Dear colleague,

The temperature rise that your probe pulse causes in the lithium discharge plasma is set by inverse bremsstrahlung. For a small rise, without heat loss during the pulse and well below critical density, it is

ΔT/T = 2 k_ib F / (3 n_e T), which scales as Z n_e λ² F T^(−5/2).

I derive this twice: first from the work that the laser field does on the electrons, then from the light that the same electrons emit.

CONVENTIONS AND MODEL

T is the electron temperature in energy units, so it stands for k_B times the temperature in kelvin. F is the local fluence of the probe, energy per area, summed over the whole pulse. k_ib is the net absorption coefficient for intensity, that is, absorption minus stimulated emission. Formulas are in SI units, m is the electron mass, e the positive elementary charge, and

K = e²/(4πε₀).

The laser has vacuum wavelength λ and angular frequency ω = 2πc/λ. The critical density is n_c = ε₀mω²/e². I work to leading order in n_e/n_c, where the refractive index √(1 − n_e/n_c) becomes 1.

The ions have charge number Z and density n_i = n_e/Z. They are heavy and at rest. The densities and Z stay fixed during the pulse. The electrons stay Maxwellian, and the absorbed energy stays in their thermal motion.

Both routes need the kick that an ion gives to an electron passing with speed v at impact parameter b. For a small deflection, the transverse force along the straight path is ZKb/(b² + v²t²)^(3/2). Its time integral, divided by m, is

Δv = 2ZK/(mbv).     (1)

I count impact parameters from b₁ to b₂ and write L = ln(b₂/b₁), taken as independent of speed. The lower end must exceed the deflection length ZK/(mv²), so that the kick is small. The upper end must stay below v/ω, so that the encounter is short on the scale of the laser period.

FIRST ROUTE: WORK DONE BY THE LASER FIELD

Step 1. Loss of directed velocity. An encounter with a heavy ion conserves the electron's speed. A transverse kick Δv therefore reduces the velocity component along the original direction by Δv²/(2v). Encounters in the ring from b to b + db occur at the rate n_i v 2πb db. With (1), the directed velocity falls at the rate

∫ n_i v 2πb [Δv²/(2v)] db = 4πn_i Z²K²L/(m²v²).

Dividing by v gives the collision frequency

ν(v) = A/v³, with A = 4πn_i Z²K²L/m².     (2)

Step 2. Response to the field. Let the field along z be the real part of E₀ exp(−iωt). Write the electron distribution as

f = f₀(v) + g(v) cosθ exp(−iωt),

where θ is the angle between the velocity and z, and the real part is understood. The electron charge is −e, so the kinetic equation to first order in E₀ reads

−iωg − (eE₀/m) df₀/dv = −νg.

Its solution is

g = (eE₀/m) (df₀/dv)/(ν − iω).

Electron–electron collisions conserve total momentum. At leading order in 1/ω, g cosθ is proportional to cosθ df₀/dv, which is a rigid shift of the Maxwellian, and these collisions leave a shifted Maxwellian unchanged. They therefore add nothing to the absorption at the order kept here.

Step 3. Conductivity. The current density is −e times the integral of v cosθ over the perturbed distribution. The angular average of cos²θ is 1/3, so

σ = −(4π/3)(e²/m) ∫ v³ (df₀/dv)/(ν − iω) dv,

with v running from 0 to ∞. The real part of 1/(ν − iω) is ν/(ν² + ω²). With v³ν = A this gives

Re σ = −(4π/3)(e²A/m) ∫ (df₀/dv)/(ω² + A²/v⁶) dv.

The magnitude of the integrand is bounded by that of (df₀/dv)/ω², which is integrable. For A/(ωv_t³) → 0, with v_t = √(T/m), the denominator may therefore be replaced by ω² under the integral. What remains is the integral of a derivative:

Re σ = 4πe²A f₀(0)/(3mω²).     (3)

The Maxwellian has f₀(0) = n_e [m/(2πT)]^(3/2). Inserting this and A gives

Re σ = n_e e² ν̄/(mω²),

ν̄ = (4√(2π)/3) n_i Z²K²L/(m^(1/2) T^(3/2)).     (4)

Step 4. Heating. Elastic scattering by ions at rest leaves the electrons' kinetic energy unchanged, so the energy density grows at the rate of current density times field. Averaged over a period, this is (1/2) Re σ E₀². The intensity is I = (1/2) cε₀E₀². The power absorbed per volume is thus k_ib I, with

k_ib = Re σ/(cε₀) = (ν̄/c)(n_e/n_c).     (5)

The ordered quiver motion returns to zero when the pulse has passed. The energy k_ib F per volume then resides in thermal motion, whose energy density is (3/2)n_e T. To first order in the rise, k_ib is taken at the initial temperature, and

(3/2) n_e ΔT = k_ib F.

Division by (3/2)n_e T gives

ΔT/T = 2 k_ib F/(3 n_e T).     (6)

Step 5. Scaling. Put n_i = n_e/Z and ω = 2πc/λ into (4) and (5):

k_ib = (4/3)√(2/π) Z n_e² K³ L λ² / [(mc²)^(3/2) T^(3/2)].     (7)

With (6) this becomes

ΔT/T = (8/9)√(2/π) Z n_e K³ L λ² F / [(mc²)^(3/2) T^(5/2)].     (8)

One power of n_e has cancelled, because more electrons share the heat. At fixed L, the result is proportional to Z n_e λ² F T^(−5/2).

SECOND ROUTE: EMISSION AND DETAILED BALANCE

This route contains no laser field and no conductivity. It asks how strongly the plasma emits at frequency ω, and infers from that how strongly it absorbs.

Step 1. Light from one encounter. A slow electron with acceleration a radiates the power 2Ka²/(3c³), by Larmor's formula. Let ã(ω) be the integral of a(t) exp(iωt) over time. Parseval's theorem gives

∫ a² dt = (1/π) ∫ |ã(ω)|² dω,

with t over all times and ω from 0 to ∞. For an encounter shorter than 1/ω, the exponential is constant during the kick and ã = Δv. The energy radiated per unit angular frequency is therefore

dW/dω = (2/3)KΔv²/(πc³).     (9)

Step 2. Light from the plasma. Multiply (9) by the encounter rate n_i v 2πb db, insert (1), and integrate over b. One electron of speed v then emits, per unit time and angular frequency,

16 n_i Z²K³L/(3m²c³v).

The Maxwellian average of 1/v is √(2/π) √(m/T). The emission per volume, time and angular frequency, over all directions and both polarisations, is

ε_ω = (16/3) n_e n_i Z²K³L/(m²c³) √(2/π) √(m/T).     (10)

Step 3. From emission to absorption. Imagine the plasma inside a cavity whose walls have the temperature T. In equilibrium, emission and net absorption balance at each frequency. This is Kirchhoff's law,

ε_ω/(4π) = k_ib B_ω,

where B_ω is the Planck intensity per solid angle and angular frequency:

B_ω = ħω³/{4π³c² [exp(ħω/T) − 1]}.

For ħω ≪ T it becomes

B_ω = ω²T/(4π³c²).

The coefficient k_ib depends on the state of the electrons and ions. The relation therefore also holds for the probed plasma, whose electrons are Maxwellian but whose radiation field is not in equilibrium. An isotropic plasma absorbs both polarisations equally, so the value applies to a polarised probe. Solving for it gives

k_ib = π²c² ε_ω/(ω²T)
     = (16π²/3)√(2/π) n_e n_i Z²K³L/(m^(3/2) c ω² T^(3/2)).     (11)

With n_i = n_e/Z and ω = 2πc/λ, the factor 16π²/3 divided by 4π² leaves 4/3, and (11) turns into (7).

Step 4. Energy budget of the beam. Take a slab of area S and thickness dx across the beam. The energy FS enters and F(1 − k_ib dx)S leaves. The difference k_ib F S dx goes to the n_e S dx electrons in the slab, each with mean thermal energy (3/2)T. Hence

ΔT = k_ib F S dx/[(3/2) n_e S dx] = 2 k_ib F/(3n_e).

Division by T gives (6), and with (7) again (8).

FROM A SMALL RISE TO A LIMIT ON THE FLUENCE

Let T₀ be the initial temperature and δ the value of (8) at T₀. Let φ be the fluence delivered up to a given moment and y = T/T₀. At fixed L, n_e and Z, the coefficient varies as y^(−3/2), so

dy/dφ = (δ/F) y^(−3/2).

Integration from y = 1 at φ = 0 to the end of the pulse gives

T/T₀ = (1 + 5δ/2)^(2/5).     (12)

This function of δ is concave and has slope 1 at δ = 0. It therefore lies at or below 1 + δ, and the linear formula is an upper bound on the rise in this model. Heat that leaves the electrons subtracts a non-negative term from dy/dφ at every y. The solution then stays at or below (12), so the bound also covers losses.

If you permit a relative rise η, it is sufficient to keep

F ≤ F_max = 3 n_e T₀ η/(2 k_ib).     (13)

At fixed L, F_max is proportional to T₀^(5/2)/(Z n_e λ²). Halving the temperature lowers the limit by a factor of 5.66; halving the wavelength raises it by a factor of 4.

The scattered light samples the whole pulse. Suppose that each increment of fluence yields the same number of collected photons. For a small rise, ΔT grows in proportion to φ, and the photon-weighted mean rise is

(1/F) ∫ ΔT (φ/F) dφ = ΔT/2,

with φ from 0 to F and ΔT the final rise. The mean temperature seen by the probe is thus shifted by half of (8).

NUMBERS FOR YOUR PROBE

Take λ = 1064 nm, n_e = 10¹⁸ cm⁻³ and T₀ = 20 eV. For the lithium ions I assume a mean charge Z = 2, and for the collision logarithm I assume L = 2.5. The results below are those of this model plasma.

Critical density: 9.85 × 10²⁰ cm⁻³
Density ratio n_e/n_c: 0.00102
Mean collision frequency ν̄: 1.62 × 10¹¹ s⁻¹
Absorption coefficient k_ib: 0.00550 cm⁻¹

A pulse with F = 20 J/cm² gives ΔT/T = 2.29 % from (8), or ΔT = 0.458 eV. Formula (12) gives 2.25 %. The photon-weighted mean shift is 1.14 % in the linear approximation. For a permitted rise of 5 %, the limit (13) is F_max = 43.7 J/cm², and the pulse stays below it.

The linear formula (8) is compared with (12), which follows the heating during the pulse, as the fluence F varies at fixed λ = 1064 nm, n_e = 10¹⁸ cm⁻³, T₀ = 20 eV, Z = 2 and L = 2.5. The two curves stay close together up to F_max, where the linear one reaches the permitted rise. Beyond it they separate, with the linear formula overestimating the rise more and more.

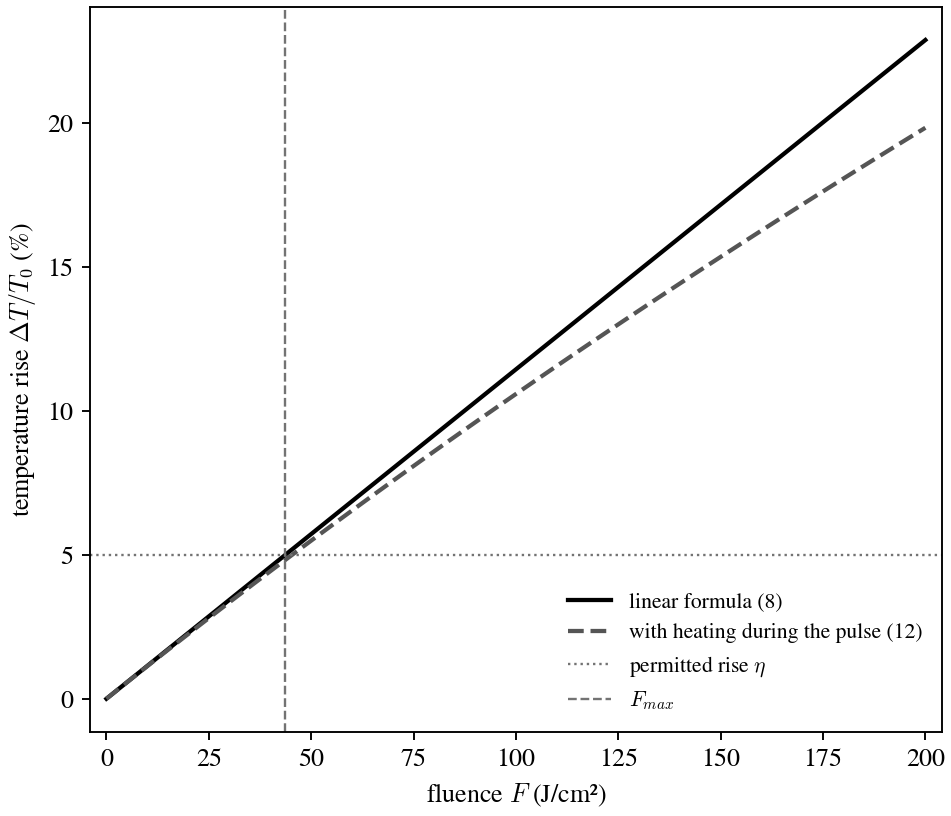

The premises can be checked with the same inputs:

1. The photon energy is 1.17 eV, and ħω/T₀ = 0.0583. This supports the low-frequency form of B_ω.

2. Keeping the full denominator ω² + A²/v⁶ in the first route multiplies Re σ by 0.9970. This supports the step to (3).

3. For a flat pulse of 5 ns, the squared quiver speed (eE₀/(mω))² is 8.46 × 10⁻⁵ times T₀/m. This supports the first-order treatment of the field.

4. Over a plasma path of 1 mm, the probe loses the fraction 5.50 × 10⁻⁴ of its energy. The incident fluence may therefore stand for the local one.

5. At the speed v = √(3T₀/m), the deflection length ZK/(mv²) is 0.0480 nm and v/ω is 1.83 nm. The logarithm of their ratio is 3.64, which exceeds the assumed L. The screening length √(ε₀T₀/(n_e e²)) is 33.2 nm, which is larger than v/ω, so the range of b lies inside it.

WHAT EACH ROUTE ASSUMES

The first route assumes that the field is weak enough for a first-order response, with a quiver speed small against v_t. It assumes ω ≫ A/v_t³, so that collisions rarely interrupt the oscillation. It treats each encounter as instantaneous on the scale of the laser period and as elastic. It uses the Maxwellian through f₀(0). It uses neither Larmor's formula nor any property of thermal radiation.

The second route assumes non-relativistic electrons, so that Larmor's formula holds, and encounters shorter than 1/ω, so that ã = Δv. It adds the energies radiated in separate encounters, which requires these to be uncorrelated. It uses the Maxwellian twice, in the average of 1/v and in Kirchhoff's law. It assumes ħω ≪ T, and a probe weak enough that k_ib does not depend on its intensity. It uses neither a conductivity nor a collision frequency.

Both routes share the kick (1), the logarithm L, heavy ions at rest, a refractive index of 1, and fixed n_e and Z. Both also place the absorbed energy in the thermal motion of the electrons, with no conduction, expansion, ionisation or radiative loss during the pulse. Their agreement therefore tests the separate steps that follow (1), but neither the kick (1) itself nor the value of L. Since ΔT/T is proportional to L and F_max to 1/L, an L too large by some factor makes ΔT/T too large and F_max too small by that factor.